**Result to be derived.** Light of wavelength $\lambda$ falls at normal incidence on a surface with rms height $s$ and height correlation $s^2e^{-r^2/L^2}$. The fraction of the incident power scattered into the annulus of polar angles $\theta_1<\theta<\theta_2$ is

$$
F=R\left(\frac{4\pi s}{\lambda}\right)^2\left[e^{-(\pi L\sin\theta_1/\lambda)^2}-e^{-(\pi L\sin\theta_2/\lambda)^2}\right].
$$

## Premises and conventions

1. **Light.** A monochromatic plane wave of unit amplitude travels towards $-z$ in a medium of refractive index one. The time factor is $e^{-i\omega t}$ and $k=2\pi/\lambda$. The illuminated region is a square of area $A$, and the limit $A\to\infty$ is taken at fixed $L$.
2. **Surface.** One boundary reflects, at height $z=h(\boldsymbol\rho)$ with $\boldsymbol\rho=(x,y)$. The heights have zero mean and are statistically stationary and isotropic:
$$
\langle h(\boldsymbol\rho)\,h(\boldsymbol\rho')\rangle=s^2c(r),\qquad c(r)=e^{-r^2/L^2},\qquad r=|\boldsymbol\rho-\boldsymbol\rho'|.
$$
Thus $L$ is the distance at which the correlation has fallen to $1/e$ of its value at $r=0$. The word "Gaussian" describes $c(r)$. It does not prescribe the distribution of the heights.
3. **Reflection.** Every point reflects with the same complex amplitude coefficient $r_0$, and $R=|r_0|^2$. The height changes the phase of the reflected wave and leaves its modulus unchanged.
4. **Small roughness.** Averages are kept to second order in the phase, hence to order $s^2$.
5. **Angular weight.** Obliquity and polarisation factors are set to one: the power in each plane-wave component is its squared amplitude.
6. **Haze.** The haze $F$ is referred to the incident power. Referred to the power reflected by the smooth surface, it is $F/R$.

The angles satisfy $0<\theta_1<\theta_2\le\pi/2$, measured from the surface normal.

## Step 1: phase produced by a height

The incident wave is $e^{-ikz}$ and the reflected wave is locally $b\,e^{ikz}$. Premise 3 relates the two at $z=h$:

$$
b\,e^{ikh}=r_0e^{-ikh}\quad\Longrightarrow\quad b=r_0e^{-2ikh}.
$$

Referred to the plane $z=0$, the reflected field is therefore

$$
u(\boldsymbol\rho)=r_0e^{-i\varphi(\boldsymbol\rho)},\qquad \varphi=2kh=\frac{4\pi h}{\lambda}.
$$

The factor $4\pi$, in place of $2\pi$, comes from the path being changed twice, on the way in and on the way out. The mean square phase is

$$
g\equiv\langle\varphi^2\rangle=\left(\frac{4\pi s}{\lambda}\right)^2 .
$$

## Step 2: from spatial frequency to angle

Decompose the field over the illuminated square into plane waves:

$$
\hat u(\mathbf f)=\int_A u(\boldsymbol\rho)\,e^{-2\pi i\mathbf f\cdot\boldsymbol\rho}\,d^2\rho .
$$

A component of spatial frequency $\mathbf f$ has transverse wavevector $2\pi\mathbf f$. A plane wave leaving at polar angle $\theta$ has transverse wavevector of length $k\sin\theta$. Equating the two lengths gives

$$
f=|\mathbf f|=\frac{\sin\theta}{\lambda}.
$$

Parseval's theorem states $\int_A|u|^2d^2\rho=\int|\hat u|^2d^2f$. The incident wave of unit amplitude carries power proportional to $A$, with the same constant of proportionality. With premise 5, the mean power fraction per unit area of the frequency plane is

$$
\frac{dF}{d^2f}=\frac{\langle|\hat u(\mathbf f)|^2\rangle}{A}.
$$

## Step 3: correlation of the reflected field

Write $\Delta=\varphi(\boldsymbol\rho)-\varphi(\boldsymbol\rho')$. Then $\langle\Delta\rangle=0$ and

$$
\langle\Delta^2\rangle=\langle\varphi^2\rangle+\langle\varphi'^2\rangle-2\langle\varphi\varphi'\rangle=2g\,[1-c(r)].
$$

Expanding the exponential to second order gives

$$
\langle u(\boldsymbol\rho)u^*(\boldsymbol\rho')\rangle=R\,\langle e^{-i\Delta}\rangle
\simeq R\left(1-\tfrac12\langle\Delta^2\rangle\right)
=R\,[\,1-g+g\,c(r)\,].
$$

This step uses the first two moments of the heights and no further property of their distribution.

## Step 4: separation of specular and scattered light

Insert this correlation into $\langle|\hat u|^2\rangle/A$. The integrand depends on $\boldsymbol\tau=\boldsymbol\rho-\boldsymbol\rho'$ alone. The remaining integration counts the positions for which both points lie in the square. That gives the overlap area $a(\boldsymbol\tau)$ of the square with its copy displaced by $\boldsymbol\tau$:

$$
\frac{dF}{d^2f}=R\int\frac{a(\boldsymbol\tau)}{A}\,[\,1-g+g\,c(\tau)\,]\,e^{-2\pi i\mathbf f\cdot\boldsymbol\tau}\,d^2\tau .
$$

The two parts behave differently as $A\to\infty$.

- **Constant part, $1-g$.** The transform of $a/A$ is a product of two Fejér kernels. It has unit integral over the frequency plane and concentrates at $\mathbf f=0$. This part is the specular beam, with power fraction $R(1-g)$. Since $\theta_1>0$, its contribution to the annulus tends to zero.
- **Correlated part, $g\,c$.** Here $0\le a/A\le1$, $a/A\to1$ at each fixed $\boldsymbol\tau$, and $c$ is integrable. Dominated convergence permits replacing $a/A$ by one.

For $\mathbf f\neq0$ this leaves

$$
\frac{dF}{d^2f}=R\,g\int e^{-\tau^2/L^2}e^{-2\pi i\mathbf f\cdot\boldsymbol\tau}\,d^2\tau .
$$

## Step 5: the Gaussian transform

The integral factorises into one integral for each Cartesian direction. Completing the square,

$$
-\frac{x^2}{L^2}-2\pi if_xx=-\frac{(x+i\pi L^2f_x)^2}{L^2}-\pi^2L^2f_x^2 .
$$

The integrand is entire and decays at both ends of the strip between the shifted line and the real axis, so the contour may be moved back to the real axis. Hence

$$
\int_{-\infty}^{\infty}e^{-x^2/L^2-2\pi if_xx}\,dx=\sqrt\pi\,L\,e^{-\pi^2L^2f_x^2}.
$$

Multiplying by the corresponding factor for $y$ gives

$$
\frac{dF}{d^2f}=R\,g\,\pi L^2e^{-\pi^2L^2f^2}.
$$

## Step 6: integration over the annulus

The density is independent of azimuth, so $d^2f$ becomes $2\pi f\,df$. With $f_j=\sin\theta_j/\lambda$,

$$
F=R\,g\int_{f_1}^{f_2}2\pi^2L^2f\,e^{-\pi^2L^2f^2}\,df
=R\,g\left[-e^{-\pi^2L^2f^2}\right]_{f_1}^{f_2}.
$$

Substituting $g$, $f_1$ and $f_2$ yields

$$
\boxed{F=R\left(\frac{4\pi s}{\lambda}\right)^2\left[e^{-(\pi L\sin\theta_1/\lambda)^2}-e^{-(\pi L\sin\theta_2/\lambda)^2}\right]}
$$

**The same result per solid angle.** From $f=\sin\theta/\lambda$ follows $d^2f=\cos\theta\,d\Omega/\lambda^2$, so

$$
\frac{dF}{d\Omega}=\frac{16\pi^3R\,s^2L^2}{\lambda^4}\cos\theta\;e^{-(\pi L\sin\theta/\lambda)^2}.
$$

This $\cos\theta$ is the Jacobian of the change of variables. It remains when the obliquity factor is set to one.

## Step 7: checks and consequences

**Power balance.** Integrated over the whole frequency plane, the scattered density gives $Rg$. Added to the specular fraction $R(1-g)$, it returns $R$. The propagating directions end at $f=1/\lambda$, and the scattered fraction within them is $Rg\,[1-e^{-(\pi L/\lambda)^2}]$.

**Short correlation length.** For $\pi L\sin\theta_2/\lambda\ll1$, expanding both exponentials to first order gives

$$
F\simeq R\,g\,\frac{\pi^2L^2}{\lambda^2}\left(\sin^2\theta_2-\sin^2\theta_1\right).
$$

This is the density at $f=0$, namely $Rg\,\pi L^2$, times the area $\pi(f_2^2-f_1^2)$ of the annulus in the frequency plane.

**Correlation length of greatest haze.** Put $\beta_j=(\pi\sin\theta_j/\lambda)^2$. At fixed $s$ and fixed angles, setting the derivative of $e^{-\beta_1L^2}-e^{-\beta_2L^2}$ with respect to $L^2$ to zero gives $\beta_1e^{-\beta_1L^2}=\beta_2e^{-\beta_2L^2}$, hence

$$
L_*=\frac{\lambda}{\pi}\sqrt{\frac{\ln(\sin^2\theta_2/\sin^2\theta_1)}{\sin^2\theta_2-\sin^2\theta_1}} .
$$

The difference of exponentials is positive for $0<L<\infty$ and vanishes at both ends, so this single stationary point is the maximum. A haze below the maximum therefore corresponds to two values of $L$ at given $s$ and $R$. One haze reading determines $s$ when $L$ and $R$ are known independently.

**Restoring an angular weight.** Let the density be multiplied by a weight $w(\theta)$ that lies between $w_{\min}$ and $w_{\max}$ in the annulus. Because the density is positive, the weighted haze lies between $w_{\min}F$ and $w_{\max}F$. For the scalar flux through a plane parallel to the surface, $w=\cos\theta$, and the bounds are $F\cos\theta_2$ and $F\cos\theta_1$.

**Higher orders for normally distributed heights.** Add the premise that the heights are jointly normal. Then $\Delta$ is normal with variance $2g(1-c)$, and its average needs no truncation:

$$
\langle e^{-i\Delta}\rangle=e^{-g(1-c)}=e^{-g}\sum_{n=0}^{\infty}\frac{g^n}{n!}\,e^{-nr^2/L^2}.
$$

The term $n=0$ is specular. Each term $n\ge1$ repeats Steps 5 and 6 with $L^2$ replaced by $L^2/n$, so

$$
F_{\text{normal}}=R\,e^{-g}\sum_{n=1}^{\infty}\frac{g^n}{n!}\left[e^{-(\pi L\sin\theta_1/\lambda)^2/n}-e^{-(\pi L\sin\theta_2/\lambda)^2/n}\right].
$$

To first order in $g$ this is the boxed result.

## Numerical illustration: annealed silicon-germanium layer

The layer is modelled as one rough reflecting boundary with $L$ = 2000 nm, illuminated at $\lambda$ = 633 nm. The collector accepts polar angles from 4° to 12° at all azimuths. The rms height $s$ = 2 nm and the reflectance $R$ = 0.36 are assumed parameters, so the haze obtained is that of the model.

| Quantity | Value |
|---|---|
| Mean square phase $g=(4\pi s/\lambda)^2$ | 0.00158 |
| Exponent $(\pi L\sin\theta_1/\lambda)^2$ | 0.479 |
| Exponent $(\pi L\sin\theta_2/\lambda)^2$ | 4.26 |
| First exponential | 0.619 |
| Second exponential | 0.0141 |
| Collected share of the scattered light, $F/(Rg)$ | 0.605 |

Multiplying the last entry by $Rg$ gives

**$F$ = 3.43 × 10⁻⁴**, or 343 parts per million of the incident power.

Referred to the power reflected by the smooth surface, the haze is $F/R$ = 9.54 × 10⁻⁴.

The consequences of Step 7 take these values:

- With the weight $\cos\theta$ restored, the haze lies between 0.9781 $F$ and 0.9976 $F$. Integration gives 0.9929 $F$.
- For jointly normal heights, $F_{\text{normal}}/F$ = 0.99929. The relative difference from one is smaller than $g$.
- For this annulus, the correlation length of greatest haze is $L_*$ = 1520 nm. The layer's $L$ lies above it, so at fixed $s$ a further increase of $L$ lowers the collected haze.

The plot below shows the boxed $F$ against $L$ for $s$ = 2 nm, $R$ = 0.36, $\lambda$ = 633 nm and the annulus from 4° to 12°. The haze rises to its maximum at $L_*$ and then falls. The horizontal line at the layer's haze cuts the curve twice, once at the layer's $L$ and once at a correlation length below $L_*$.

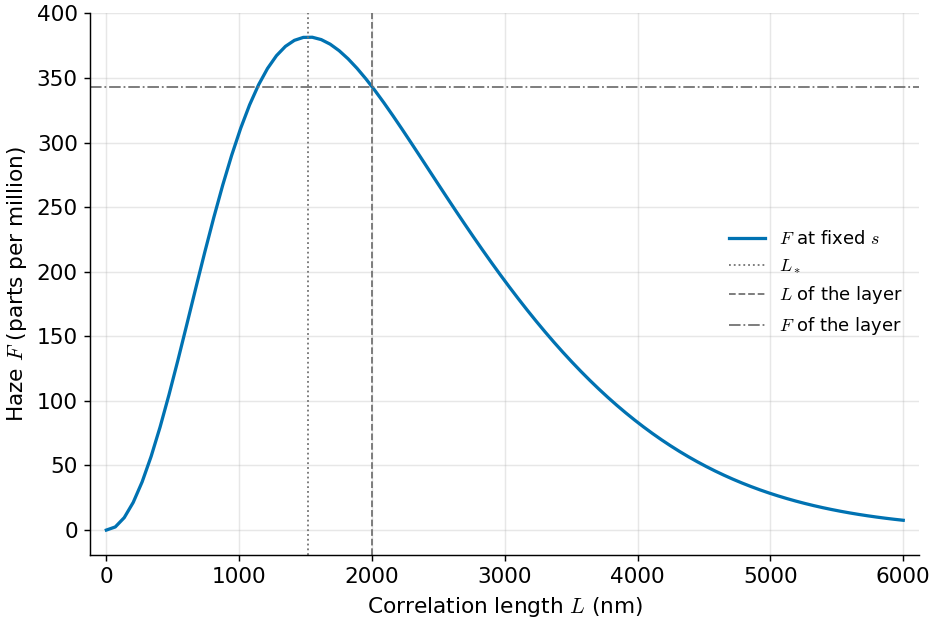

